# Cryptoferromagnetism: the Anderson–Suhl wave vector

Treated as a continuum in mean-field theory, local moments coupled through conduction electrons become unstable to order at the wave vector where the electronic spin susceptibility $\chi(q)$ is largest. In a normal free-electron metal that wave vector is $q=0$, which means ferromagnetism. In a clean singlet superconductor the pairing removes the response at $q=0$, and the maximum moves to

$$Q=\left(\frac{3\pi k_F^2}{\xi_0}\right)^{1/3},$$

where $k_F$ is the Fermi wave number and $\xi_0$ the BCS coherence length. This page derives $Q$, shows that the period $2\pi/Q$ is far shorter than $\xi_0$, and finds a condition under which the order sets in while the metal is still superconducting.

## 1. Premises and conventions

**P1. Band.** The electrons occupy a parabolic band of mass $m^*$, with energies $\varepsilon_k=\hbar^2(k^2-k_F^2)/2m^*$ measured from the Fermi level. The Fermi velocity is $v_F=\hbar k_F/m^*$ and the Fermi energy is $E_F=\hbar^2k_F^2/2m^*$. The density of states per spin and per volume is $N_0=m^*k_F/2\pi^2\hbar^2$. There is no impurity scattering and no spin–orbit coupling.

**P2. Pairing.** The superconductor is a weak-coupling BCS state with a real, isotropic, spin-singlet gap $\Delta\ll E_F$. Its condensation energy per volume is the BCS value $N_0\Delta^2/2$. The coherence length is defined by

$$\xi_0=\frac{\hbar v_F}{\pi\Delta},\qquad\text{so that}\qquad k_F\xi_0=\frac{2E_F}{\pi\Delta}\gg1 .$$

**P3. Moments.** Local moments of angular momentum quantum number $J$ have number density $n$. They are treated in mean-field theory and as a continuum, with the reduced magnetization $\mathbf m(\mathbf r)=\langle\mathbf J\rangle/J$, so that $|\mathbf m|\le1$.

**P4. Coupling.** The moments act on the electrons through a static exchange field $\mathbf h$, which has the dimension of energy:

$$H_{\rm ex}=-\int d^3r\;\mathbf h(\mathbf r)\cdot\psi^\dagger\boldsymbol\sigma\psi,\qquad \mathbf h=h_0\,\mathbf m,\qquad h_0\ll E_F .$$

Here $\psi$ is the electron field and $\boldsymbol\sigma$ the vector of Pauli matrices. The model contains no dipolar interaction, no coupling to a vector potential and no crystal anisotropy.

**P5. Temperature.** We work at $k_BT\ll\Delta$ and give all electronic quantities their $T\to0$ values. The temperature is kept in the entropy of the moments.

Free energies are per volume. Fourier components are defined by $\mathbf m(\mathbf r)=\sum_{\mathbf q}\mathbf m_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$, so the spatial average of $|\mathbf m|^2$ is $\sum_{\mathbf q}|\mathbf m_{\mathbf q}|^2$. The susceptibility is defined by $\langle\psi^\dagger\boldsymbol\sigma\psi\rangle_{\mathbf q}=\chi(q)\,\mathbf h_{\mathbf q}$. It is a scalar because both the normal and the singlet state are invariant under spin rotations. We write $\chi_N(q)$ for the normal state, $\chi_S(q)$ for the superconductor, and $\chi_n=2N_0$ for the uniform Pauli value.

## 2. The moments order at the maximum of the susceptibility

The free energy of a magnetization pattern has two parts: the entropy lost by the moments and the energy gained by the electrons.

**Entropy of the moments.** A moment in a field of reduced strength $x$ has the partition function $Z(x)=\sum_{M=-J}^{J}e^{xM/J}$. Its magnetization is the Brillouin function,

$$m=\frac{d\ln Z}{dx}=\frac{J+1}{3J}\,x-\frac{(J+1)(2J^2+2J+1)}{90J^3}\,x^3+\dots$$

Inverting the series gives $x=c_1m+c_3m^3+\dots$, with

$$c_1=\frac{3J}{J+1},\qquad c_3=\frac{9J\,(2J^2+2J+1)}{10\,(J+1)^3}. \tag{1}$$

The entropy per moment is $s=k_B(\ln Z-xm)$, so $ds/dm=-k_Bx$. Integrating from $m=0$ gives the local cost of polarizing the moments:

$$f_{\rm mom}=nk_BT\left(\frac{c_1}{2}m^2+\frac{c_3}{4}m^4+\dots\right). \tag{2}$$

**Energy of the electrons.** Switch on the exchange field gradually. The induced spin density grows in proportion to the field, so the work done is half the product of the final field and the final spin density, with the negative sign of $H_{\rm ex}$:

$$f_{\rm el}=-\frac{h_0^2}{2}\sum_{\mathbf q}\chi(q)\,|\mathbf m_{\mathbf q}|^2 . \tag{3}$$

This is the RKKY (Ruderman–Kittel–Kasuya–Yosida) interaction written in Fourier space.

In the superconductor, (3) may be evaluated at fixed $\Delta$. The gap is a scalar under spin rotations and $\mathbf h$ is a vector, so the gap has no change of first order in $\mathbf h$. Since the free energy is stationary with respect to $\Delta$, a second-order change of the gap enters it at fourth order.

**Instability.** The second-order terms of (2) and (3) add up to

$$f_2=\frac12\sum_{\mathbf q}\left[c_1nk_BT-h_0^2\chi(q)\right]|\mathbf m_{\mathbf q}|^2 . \tag{4}$$

The mode $\mathbf q$ becomes unstable when its bracket turns negative, which happens below the temperature

$$T(q)=\theta\,\frac{\chi(q)}{\chi_n},\qquad k_B\theta=\frac{2N_0h_0^2}{c_1n}. \tag{5}$$

On cooling, the first unstable mode is therefore the one with the largest $\chi(q)$.

## 3. The normal metal prefers $q=0$

First-order perturbation theory for the filled Fermi sphere gives, with both spins counted and the principal value understood,

$$\chi_N(q)=4\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac{1}{\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}} .$$

The denominator is $\hbar^2(q^2+2kq\mu)/2m^*$, where $\mu$ is the cosine of the angle between $\mathbf k$ and $\mathbf q$. Integrating over $\mu$ leaves

$$\chi_N(q)=\frac{m^*}{\pi^2\hbar^2q}\int_0^{k_F}dk\;k\,\ln\left|\frac{2k+q}{2k-q}\right| .$$

An integration by parts yields the Lindhard function of $z=q/2k_F$:

$$\frac{\chi_N(q)}{\chi_n}=L(z)=\frac12+\frac{1-z^2}{4z}\ln\left|\frac{1+z}{1-z}\right| . \tag{6}$$

For $z<1$, insert the power series of the logarithm and collect equal powers:

$$L(z)=1-\sum_{j=1}^{\infty}\frac{z^{2j}}{4j^2-1}=1-\frac{q^2}{12k_F^2}-\frac{z^4}{15}-\dots \tag{7}$$

Every term after the first is negative, so $L$ decreases on $0<z<1$. Equation (6) also gives $L(z)=1-L(1/z)$, so the decrease continues for $z>1$. The maximum is at $q=0$. By (5), the normal metal becomes a ferromagnet with Curie temperature $\theta$.

## 4. The susceptibility of the superconductor

### The response formula

Use the Nambu spinor $\Psi=(\psi_\uparrow,\psi_\downarrow^\dagger)^T$ and Pauli matrices $\tau_i$ acting on its two components. The BCS Hamiltonian is $\varepsilon_k\tau_3+\Delta\tau_1$. Its Green function at the Matsubara energy $\omega=(2l+1)\pi k_BT$, with integer $l$, is

$$G(\mathbf k,\omega)=(i\omega-\varepsilon_k\tau_3-\Delta\tau_1)^{-1}=-\frac{i\omega+\varepsilon_k\tau_3+\Delta\tau_1}{\varepsilon_k^2+W^2},\qquad W=\sqrt{\omega^2+\Delta^2}.$$

Take the exchange field along the spin quantization axis. The spin density $\psi_\uparrow^\dagger\psi_\uparrow-\psi_\downarrow^\dagger\psi_\downarrow$ equals $\Psi^\dagger\Psi$ up to a constant, so the field couples through the unit matrix. The Kubo formula then reads

$$\chi_S(q)=-k_BT\sum_\omega\int\frac{d^3k}{(2\pi)^3}\,\mathrm{tr}\left[G(\mathbf k+\tfrac12\mathbf q,\omega)\,G(\mathbf k-\tfrac12\mathbf q,\omega)\right].$$

Write $\varepsilon_\pm=\varepsilon_{\mathbf k\pm\mathbf q/2}$. With $\mathrm{tr}\,\tau_i=0$ and $\mathrm{tr}\,\tau_i\tau_j=2\delta_{ij}$, the trace gives

$$\chi_S(q)=-2k_BT\sum_\omega\int\frac{d^3k}{(2\pi)^3}\,\frac{\varepsilon_+\varepsilon_--\omega^2+\Delta^2}{(\varepsilon_+^2+W^2)(\varepsilon_-^2+W^2)} . \tag{8}$$

At $\Delta=0$, with the frequency sum done first, this is $\chi_N(q)$.

### Subtracting the normal state

At large energy and frequency the integrand of (8) falls as the inverse square of these variables, so the order of summation and integration matters. The difference between the superconducting and normal integrands falls as the inverse fourth power and converges absolutely. We therefore compute the pairing deficit

$$D(q)=\frac{\chi_N(q)-\chi_S(q)}{\chi_n},$$

in which the energy integral may be done first.

For $q\ll k_F$ and $\Delta\ll E_F$, this convergence confines the difference to the neighborhood of the Fermi surface. There we linearize the band:

$$\varepsilon_\pm=\varepsilon\pm a,\qquad a=\tfrac12\hbar v_Fq\mu,\qquad \int\frac{d^3k}{(2\pi)^3}\to N_0\int_{-\infty}^{\infty}d\varepsilon\int_0^1d\mu .$$

The range of $\mu$ has been halved because the integrand is even in $a$.

Split the numerator of (8) as $(\varepsilon_+\varepsilon_--W^2)+2\Delta^2$. The first part, divided by the denominator, is the real part of $1/[(\varepsilon_+-iW)(\varepsilon_--iW)]$. Both poles of this function lie in the upper half of the $\varepsilon$ plane. Closing the contour in the lower half shows that its integral vanishes. The second part is a convolution of two Lorentzians:

$$\int_{-\infty}^{\infty}\frac{2\Delta^2\,d\varepsilon}{[(\varepsilon+a)^2+W^2]\,[(\varepsilon-a)^2+W^2]}=\frac{\pi\Delta^2}{W(W^2+a^2)} .$$

The subtracted normal term has the form of the first part with $W=|\omega|$, and so it integrates to zero as well. Dividing by $\chi_n=2N_0$ leaves

$$D(q)=\pi k_BT\sum_\omega\int_0^1d\mu\;\frac{\Delta^2}{W(W^2+a^2)} . \tag{9}$$

Every term is positive and decreases with $q$. Pairing thus lowers the susceptibility, and it lowers it most at the longest wavelengths.

### The zero-temperature deficit

By P5 we replace $\pi k_BT\sum_\omega$ with $\int_0^\infty d\omega$. Put $\omega=\Delta t$ and $u=a/\Delta=p\mu$, where

$$p=\frac{\hbar v_Fq}{2\Delta}=\frac{\pi}{2}\,q\xi_0 .$$

The frequency integral becomes

$$g(u)=\int_0^\infty\frac{dt}{\sqrt{1+t^2}\,(1+t^2+u^2)}=\int_0^1\frac{dv}{1+u^2-u^2v^2}=\frac{\operatorname{arsinh}u}{u\sqrt{1+u^2}},$$

where the second form follows from $v=t/\sqrt{1+t^2}$. The remaining angular average, with $u=\sinh y$, is

$$D=\frac1p\int_0^pg(u)\,du=\frac1p\int_0^{\operatorname{arsinh}p}\frac{y\,dy}{\sinh y} . \tag{10}$$

**Long wavelengths.** Since $g(0)=1$, we have $D(0)=1$ and $\chi_S(0)=0$. By (5), the superconductor has no instability toward uniform magnetization: a weak uniform polarization costs entropy and gains no exchange energy.

**Short wavelengths.** For $p\gg1$, extend the upper limit in (10) to infinity. Expanding $1/\sinh y=2\sum_{j\ge0}e^{-(2j+1)y}$ gives

$$\int_0^\infty\frac{y\,dy}{\sinh y}=2\sum_{j=0}^\infty\frac1{(2j+1)^2}=\frac{\pi^2}{4}.$$

The part added by this extension is $\int_p^\infty g\,du$. At large $u$ we have $g\simeq\ln(2u)/u^2$, so that part is $(1+\ln2p)/p$ to leading order. Hence

$$D\simeq\frac{\pi^2}{4p}-\frac{1+\ln 2p}{p^2},\qquad \frac{\pi^2}{4p}=\frac{\pi}{2q\xi_0}. \tag{11}$$

The $1/q$ law has a geometric meaning. The function $g(p\mu)$ is of order one for $\mu\lesssim1/p$ and falls off beyond. The deficit therefore comes from a belt of the Fermi surface on which electrons move nearly perpendicular to $\mathbf q$, and the width of that belt shrinks as $1/q\xi_0$.

## 5. The Anderson–Suhl wave vector

By the definition of $D$, the susceptibility is $\chi_S/\chi_n=L-D$. In the window $1/\xi_0\ll q\ll k_F$, the leading terms of (7) and (11) give

$$\boxed{\;\frac{\chi_S(q)}{\chi_n}=1-\frac{q^2}{12k_F^2}-\frac{\pi}{2q\xi_0}\;} \tag{12}$$

The band term favors small $q$ and the pairing term favors large $q$. The derivative of (12) vanishes where

$$\frac{q}{6k_F^2}=\frac{\pi}{2q^2\xi_0},$$

which has one positive solution:

$$\boxed{\;Q=\left(\frac{3\pi k_F^2}{\xi_0}\right)^{1/3}\;} \tag{13}$$

The second derivative of (12) is $-1/6k_F^2-\pi/q^3\xi_0$, which is negative, so $Q$ is the maximum.

**Height of the maximum.** By (13), the band term at $Q$ equals $\pi/4Q\xi_0$, half the pairing term. Their sum is

$$\eta\equiv1-\frac{\chi_S(Q)}{\chi_n}=\frac{3\pi}{4Q\xi_0}=\frac{Q^2}{4k_F^2}=\frac14\left(\frac{3\pi}{k_F\xi_0}\right)^{2/3}. \tag{14}$$

By (5), the superconductor becomes magnetically unstable at

$$T_M=\theta\,(1-\eta). \tag{15}$$

Since $k_F\xi_0\gg1$, we have $\eta\ll1$. Modulation recovers all but a fraction $\eta$ of the exchange energy of the normal ferromagnet at the same mean square magnetization.

**Consistency.** The solution must lie in the window used for (12). Equation (13) gives

$$Q\xi_0=(3\pi)^{1/3}(k_F\xi_0)^{2/3}\gg1,\qquad \frac{Q}{k_F}=\left(\frac{3\pi}{k_F\xi_0}\right)^{1/3}\ll1,$$

so both conditions follow from P2 as $k_F\xi_0$ becomes large. At $Q$ we have $z^2=\eta$ and $p=3\pi^2/8\eta$. The first omitted terms of (7) and (11), relative to the terms kept, are $\eta/5$ and $4(1+\ln2p)/\pi^2p$. Both tend to zero with $\eta$.

**Period.** The modulation has the period $\Lambda=2\pi/Q$, and

$$\frac{\Lambda}{\xi_0}=\frac{2\pi}{(3\pi)^{1/3}(k_F\xi_0)^{2/3}}=\frac{8\eta}{3}\ll1 . \tag{16}$$

Over distances much shorter than $\Lambda$ the moments are nearly parallel, as in a ferromagnet. A coherence length contains many periods, and the magnetization averages to zero over each. This hidden ferromagnetic alignment is what the name *cryptoferromagnetism* denotes. Equation (4) fixes the magnitude of the unstable wave vector. It is the same for every direction of $\mathbf Q$ and for helical and linearly polarized waves.

## 6. When superconductivity survives

The system has an alternative to modulation: it can give up the condensation energy and become a normal ferromagnet, which is possible below $\theta$. Since $T_M<\theta$, we must compare the two free energies at $T_M$. Both are measured from the normal paramagnet.

The superconducting paramagnet has

$$f_S=-\tfrac12N_0\Delta^2 .$$

Among normal states the uniform one is lowest, because the entropy term is local and $\chi_N(q)\le\chi_n$. The normal electrons respond linearly because $h_0\ll E_F$. Equations (2), (3) and (5) then give

$$f_N(m)=nk_B\left[\frac{c_1}{2}(T-\theta)\,m^2+\frac{c_3}{4}\,T\,m^4\right].$$

For $T<\theta$ its minimum is at

$$m^2=\frac{c_1(\theta-T)}{c_3T},\qquad f_N=-\frac{nk_Bc_1^2(\theta-T)^2}{4c_3T}. \tag{17}$$

At $T=T_M$ the value of $m^2$ is of order $\eta$, which justifies stopping at the fourth power. Inserting (15) and $c_1nk_B\theta=2N_0h_0^2$ gives

$$f_N(T_M)=-\frac{c_1}{2c_3}\,N_0h_0^2\,\frac{\eta^2}{1-\eta}.$$

The superconductor is the lower of the two states at $T_M$ if

$$r\equiv\frac{f_N(T_M)}{f_S}=\frac{c_1}{c_3}\left(\frac{h_0}{\Delta}\right)^2\frac{\eta^2}{1-\eta}<1,$$

that is, if

$$\frac{h_0}{\Delta}<\frac1\eta\sqrt{\frac{c_3(1-\eta)}{c_1}} . \tag{18}$$

Suppose that (18) holds. The free energies are continuous in $T$, so $f_S<f_N$ also holds in some interval below $T_M$. In that interval the bracket in (4) is negative at $q=Q$. A modulation of sufficiently small amplitude then lowers the free energy of the superconductor below $f_S$, and hence below that of every normal state. The state of lowest free energy in this interval is therefore both superconducting and magnetically ordered.

By (16), the bound in (18) is proportional to $\xi_0/\Lambda$ for small $\eta$. The short period is thus what allows superconductivity to survive the onset of order even when the saturation exchange field $h_0$ exceeds the gap. The conclusion rests on P1–P5 and on the expansion (4) in the amplitude, so it is a statement about temperatures near $T_M$.

## 7. Numerical illustration: a model of the HoMo₆S₈ kind

Take a model compound of the HoMo₆S₈ kind, meaning local moments inside a superconducting metal, and let it obey P1–P5, so that the moments form a continuum. All six parameters below are assumed round values. The results belong to this model and are not properties of HoMo₆S₈.

| Assumed parameter | Value |
|---|---|
| Fermi wave number $k_F$ | 5 nm⁻¹ |
| Mass ratio $m^*/m_e$ | 5 |
| Gap $\Delta$ | 0.3 meV |
| Density of moments $n$ | 4 nm⁻³ |
| Angular momentum $J$ | 8 |
| Saturation exchange field $h_0$ | 3 meV |

**Scales.** P1 and P2 give $E_F$ = 190 meV, $v_F$ = 116 km/s and $\xi_0$ = 80.9 nm, so that $k_F\xi_0$ = 404. Equation (1) gives $c_1$ = 2.67 and $c_3$ = 1.43. By (5), the normal metal would order ferromagnetically at $\theta$ = 0.325 K. The ratios that P4 and P5 require to be small are $h_0/E_F$ = 0.016 and $k_B\theta/\Delta$ = 0.093.

**Wave vector and period.** Equations (13) to (16) give:

| Quantity | Value |
|---|---|
| Wave vector $Q$ | 1.43 nm⁻¹ |
| $Q\xi_0$ | 115 |
| $Q/k_F$ | 0.286 |
| Period $\Lambda$ | 4.40 nm |
| Loss of susceptibility $\eta$ | 0.0204 |
| Instability temperature $T_M$ | 0.319 K |

One period spans 7.0 mean spacings $n^{-1/3}$ of the moments, and one coherence length contains 18 periods.

**Check on the expansion.** Maximizing $L-D$ numerically, with the unexpanded forms (6) and (10), gives a wave vector of 1.41 nm⁻¹. This lies 1.2 percent below the value from (13).

The susceptibility of the superconductor passes through a broad maximum near $Q$, a fraction $\eta$ = 0.0204 below the Pauli value, while that of the normal metal keeps rising toward $q=0$. The curves show $\chi(q)/\chi_n$ from the unexpanded forms (6) and (10) and from the expansion (12), for $k_F$ = 5 nm⁻¹ and $\xi_0$ = 80.9 nm. The expansion follows the full result closely around the maximum, where the loss to pairing at small $q$ gives way to the loss from the band term at large $q$.

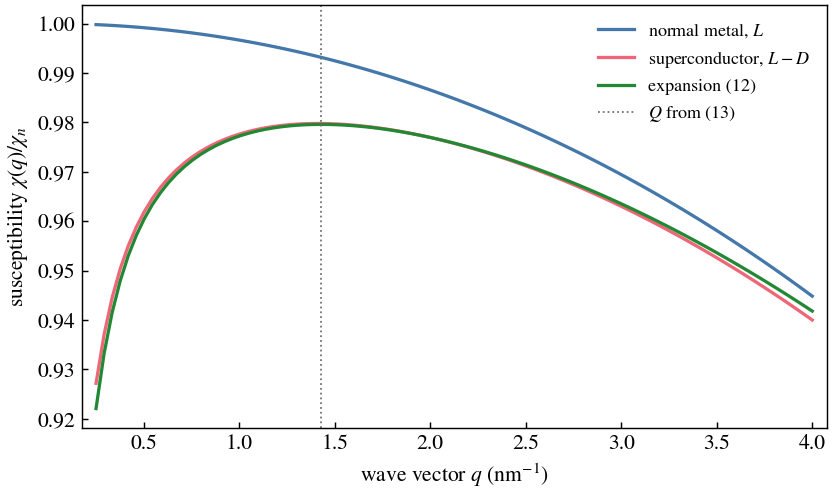

**Survival.** The condensation energy is $|f_S|$ = 120 J/m³. At $T_M$ the normal ferromagnet would gain $|f_N|$ = 9.48 J/m³ by (17), so $r$ = 0.079. Equivalently, $h_0/\Delta$ = 10 lies below the bound of 35.6 set by (18). On cooling, the model therefore passes $\theta$ as a superconducting paramagnet. At 0.319 K, while still superconducting, it becomes unstable to a magnetic modulation with a period of 4.40 nm.